# Sturm–Liouville modes of an oxide–silicon slab: limits and scaling

## 1. Self-adjoint form and orthogonality

**Question.** Bring $a_2y''+a_1y'+a_0y=-\lambda y$ to self-adjoint form and prove weighted orthogonality.

**Solution.** Let the coefficients be real and continuous on $[a,b]$, with $a_2>0$. Define

$$p=\exp\int\frac{a_1}{a_2}\,dx,\qquad w=\frac{p}{a_2},\qquad q=-a_0w .$$

Since $p'=a_1w$, multiplication by $-w$ gives

$$\mathcal Ly\equiv-(py')'+qy=\lambda wy .$$

In $u\mathcal Lv-v\mathcal Lu$ the terms in $q$ cancel, leaving the Lagrange identity

$$u\mathcal Lv-v\mathcal Lu=\frac{d}{dx}\left[p\,(u'v-uv')\right].\tag{1}$$

Under separated real boundary conditions, $(u,u')$ and $(v,v')$ are proportional at each end, so the bracket vanishes there. Under periodic conditions with $p(a)=p(b)$, its two end values cancel. Integrating (1) with $u=\bar y_m$ and $v=y_n$ gives

$$(\lambda_n-\bar\lambda_m)\int_a^b w\,\bar y_my_n\,dx=0 .$$

For $m=n$ the integral is positive, so the eigenvalues are real and the eigenfunctions can be chosen real. Then

$$\int_a^b w\,y_my_n\,dx=0\qquad(\lambda_m\ne\lambda_n).\tag{2}$$

The proof extends to piecewise continuous positive $p$ and $w$ if $y$ and $py'$ are continuous, because the bracket in (1) then has no jump.

## 2. The slab and its dimensionless groups

**Question.** An oxide (layer 1) occupies $0<x<d_1$ and silicon (layer 2) occupies $d_1<x<d=d_1+d_2$. The face $x=0$ is insulated and the face $x=d$ is held at a fixed temperature. Find the condition on the thermal decay rates.

**Solution.** Assume Fourier's law, perfect thermal contact, and constant conductivity $k_i$ and volumetric heat capacity $c_i$ in each layer. The excess temperature obeys $c\,\partial_tT=\partial_x(k\,\partial_xT)$. With $T=y(x)e^{-\lambda t}$,

$$-(ky')'=\lambda cy,\qquad y'(0)=0,\qquad y(d)=0,$$

with $y$ and $ky'$ continuous. Thus $p=k$, $q=0$, and the weight is $w=c$. Integration by parts gives $\lambda\int cy^2dx=\int ky'^2dx$, so $\lambda>0$.

The rate and the six layer parameters involve three dimensions (length, time, energy per temperature), so Buckingham's theorem allows four groups. Measuring each layer in its own thickness removes one more, since the parameters then enter through $R_i=d_i/k_i$ and $C_i=c_id_i$. With $\tau_i=R_iC_i$, the group $\lambda\tau_2$ is a function of

$$\rho=\frac{R_1}{R_2},\qquad\gamma=\frac{C_1}{C_2}.$$

An equivalent pair is

$$r=\sqrt{\rho\gamma}=\sqrt{\frac{\tau_1}{\tau_2}},\qquad\varepsilon=\sqrt{\frac{\gamma}{\rho}}=\sqrt{\frac{k_1c_1}{k_2c_2}} .$$

Doubling both thicknesses therefore divides every rate by 4.

Put $z=\sqrt{\lambda\tau_2}$. The mode is $\cos(rzx/d_1)$ in the oxide and $B\sin[z(d-x)/d_2]$ in the silicon. Matching temperature and flux gives $\cos rz=B\sin z$ and $\varepsilon\sin rz=B\cos z$. Eliminating $B$,

$$\cos z\cos rz=\varepsilon\sin z\sin rz.\tag{3}$$

On $0<z<\min(\pi/2,\pi/2r)$ the product $\varepsilon\tan z\tan rz$ rises monotonically from zero to infinity. This interval therefore holds a single root, which gives the slowest rate $\lambda_1$.

Equation (3) is symmetric in $z$ and $rz=\sqrt{\lambda\tau_1}$. The spectrum is thus unchanged by the exchange

$$\tau_1\leftrightarrow\tau_2,\qquad\rho\leftrightarrow1/\gamma.\tag{4}$$

## 3. The four limits

**Question.** Expand $\lambda_1$ for small and large $\gamma$ and $\rho$.

**Solution.** For $r\ll1$, equation (3) becomes

$$\cot z=\gamma z\left[1+\tfrac13\rho\gamma z^2+O(r^4)\right].\tag{5}$$

**Small $\gamma$, fixed $\rho$.** Write $z=\pi/2-\delta$, so that $\delta=\gamma z+\rho\gamma^2z^3/3+O(\gamma^3)$. Iteration gives $z=(\pi/2)(1-\gamma+\gamma^2-\pi^2\rho\gamma^2/12)$ to second order, and squaring gives

$$\lambda_1\tau_2=\frac{\pi^2}{4}\left[1-2\gamma+\left(3-\frac{\pi^2\rho}{6}\right)\gamma^2+O(\gamma^3)\right].\tag{6}$$

The oxide's heat capacity enters at first order and its resistance at second order.

**Large $\rho$, fixed $\gamma$.** Applying (4) to (6),

$$\lambda_1\tau_1=\frac{\pi^2}{4}\left[1-\frac2\rho+\left(3-\frac{\pi^2}{6\gamma}\right)\frac1{\rho^2}+O(\rho^{-3})\right].\tag{7}$$

**Small $\rho$, fixed $\gamma$.** With $\beta=1/\gamma$, equation (5) reads $z\tan z=\beta-\rho z^2/3+O(\rho^2)$. Let $\zeta$ be the lowest positive root of $\zeta\tan\zeta=\beta$. The slope of $z\tan z$ there is $(\beta+\beta^2+\zeta^2)/\zeta$, so linearisation gives

$$\lambda_1\tau_2=\zeta^2\left[1-\frac{2\rho\,\zeta^2}{3(\beta+\beta^2+\zeta^2)}+O(\rho^2)\right].$$

**Large $\gamma$, fixed $\rho$.** By (4), now with $\zeta\tan\zeta=\rho$,

$$\lambda_1\tau_1=\zeta^2\left[1-\frac{2\zeta^2}{3\gamma(\rho+\rho^2+\zeta^2)}+O(\gamma^{-2})\right].$$

## 4. Crossovers

**Question.** Locate the boundaries between the regimes and resolve the neighbourhood of $r=1$.

**Solution.** The Green's function satisfying $-\partial_x(k\,\partial_xG)=\delta(x-x')$ and the boundary conditions is

$$G(x,x')=\int_{\max(x,x')}^{d}\frac{d\xi}{k(\xi)} .$$

It is a continuous, symmetric, positive kernel. Mercer's theorem gives $G=\sum_ny_n(x)y_n(x')/\lambda_n$ for modes normalised with weight $c$. Setting $x'=x$ and integrating with that weight,

$$S\equiv\sum_n\frac1{\lambda_n}=\frac{\tau_1}{2}+R_2C_1+\frac{\tau_2}{2}.\tag{8}$$

Together with the root interval of Part 2, this bounds the slowest time:

$$\frac{4}{\pi^2}\max(\tau_1,\tau_2)<\frac1{\lambda_1}<S .$$

Define the crossovers by equality of two terms of (8). They lie at $\rho=2$, $\gamma=1/2$ and $r=1$. Since $\gamma=\varepsilon r$ and $\rho=r/\varepsilon$, the middle term is the largest when $1/(2\varepsilon)<r<2\varepsilon$. This window exists for $\varepsilon>1/2$.

**Large $\varepsilon$, fixed $r$.** Here $z$ is small, and (3) gives $\gamma z^2[1+(1+r^2)z^2/3+\dots]=1$. Hence

$$\frac1{\lambda_1}=R_2C_1+\frac{\tau_1+\tau_2}{3}+O(\tau_2/\varepsilon).$$

At leading order the oxide's heat capacity discharges through the silicon's resistance.

**Small $\varepsilon$, fixed $r<1$.** From $\cot z=\varepsilon\tan rz$,

$$z=\frac\pi2-\varepsilon\tan\frac{\pi r}{2}+O(\varepsilon^2).$$

The correction diverges as $r\to1$. To resolve this, put $r=1+\eta$ and $z=\pi/2+s$, with $\eta$ and $s$ of order $\sqrt\varepsilon$. At leading order (3) becomes $s(s+\pi\eta/2)=\varepsilon$, so

$$s_\pm=-\frac{\pi\eta}{4}\pm\sqrt{\frac{\pi^2\eta^2}{16}+\varepsilon}.$$

The two lowest modes avoid crossing. The terms under the root are equal at $|\eta|=4\sqrt\varepsilon/\pi$, which defines the half-width of the crossover.

At $r=1$, equation (3) reduces to $\tan^2z=1/\varepsilon$ for any $\varepsilon$. Its two lowest roots are $z_1=\pi/2-\arctan\sqrt\varepsilon$ and $z_2=\pi-z_1$.

## 5. Numbers for SiO₂ on Si

**Question.** Evaluate the crossover and the slowest time for $d_2$ = 10 µm, and verify (2) at the crossover.

**Solution.** Take the compiled silicon conductivity $k_2$ = 130 W/(m K) (Ioffe Institute). The assumed model parameters are $k_1$ = 1.4 W/(m K), $c_1$ = 1.5 J/(cm³ K) and $c_2$ = 1.7 J/(cm³ K). The results below belong to this model.

They give $\tau_2$ = 1.31 µs and $\varepsilon$ = 0.0975. Since $\varepsilon<1/2$, the middle term of (8) is not the largest at any oxide thickness. Control passes directly from silicon to oxide at $r=1$, that is, at

$$d_1=d_*=d_2\sqrt{\frac{k_1c_2}{k_2c_1}} .$$

This thickness is 1.10 µm, and the leading-order half-width in $r$ is 0.40. There $\lambda_2/\lambda_1=(z_2/z_1)^2$ = 2.18, against 9 for silicon alone.

The table compares the root of (3) with the reciprocal of the truncated rate from (6) for $r<1$ and from (7) for $r>1$. The two truncations coincide at $r=1$.

| $d_1$ (µm) | $r$ | $1/\lambda_1$, root (µs) | $1/\lambda_1$, expansion (µs) | $S$ (µs) |
|---|---|---|---|---|
| 0.1 | 0.0905 | 0.5394 | 0.5394 | 0.671 |
| 0.5 | 0.453 | 0.5868 | 0.5871 | 0.845 |
| 1.10 | 1 | 0.8131 | 0.7873 | 1.44 |
| 2 | 1.81 | 1.987 | 1.987 | 3.03 |
| 10 | 9.05 | 44.37 | 44.37 | 55.4 |

For thin oxide the time is $(4\tau_2/\pi^2)(1+2\gamma+\dots)$, with a correction linear in $d_1$. For thick oxide it approaches $4\tau_1/\pi^2$, which grows as $d_1^2$.

The passage between these two limits is shown by plotting $1/\lambda_1$ from (3) against $d_1$ at $d_2$ = 10 µm and $\varepsilon$ = 0.0975, with the two bounds of Part 4 and the tabulated expansions as points. The root approaches the lower bound for both thin and thick oxide and stays below $S$ throughout. It rounds the corner at $d_*$, where its ratio to the lower bound is largest, 1.53.

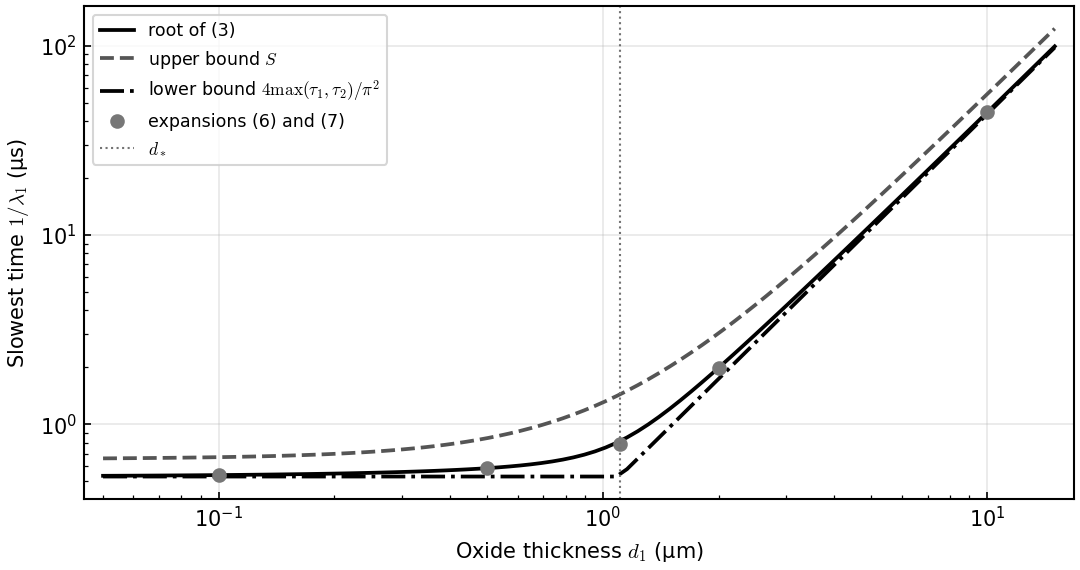

The steady resistance $R_1+R_2$ is already doubled at $\rho=1$, where $d_1$ = 108 nm. There $\gamma=\varepsilon^2$, so the slowest time rises by the fraction $2\varepsilon^2$ at leading order, or 1.9 %.

At $r=1$ the two lowest modes, scaled to $y(0)=1$, have $B=\pm\sqrt\varepsilon$. Their overlap is $d_1J$ in the oxide and $-\varepsilon d_2J$ in the silicon, where

$$J=\frac{\sin2z_1}{2(\pi-2z_1)} .$$

Because $\gamma=\varepsilon$ at this thickness,

$$\int_0^dc\,y_1y_2\,dx=(C_1-\varepsilon C_2)J=0,$$

as (2) requires. Without the weight, the overlap is $d_1(1-c_1/c_2)J$ = 61.1 nm, so these modes are not orthogonal under a constant weight when $c_1\ne c_2$.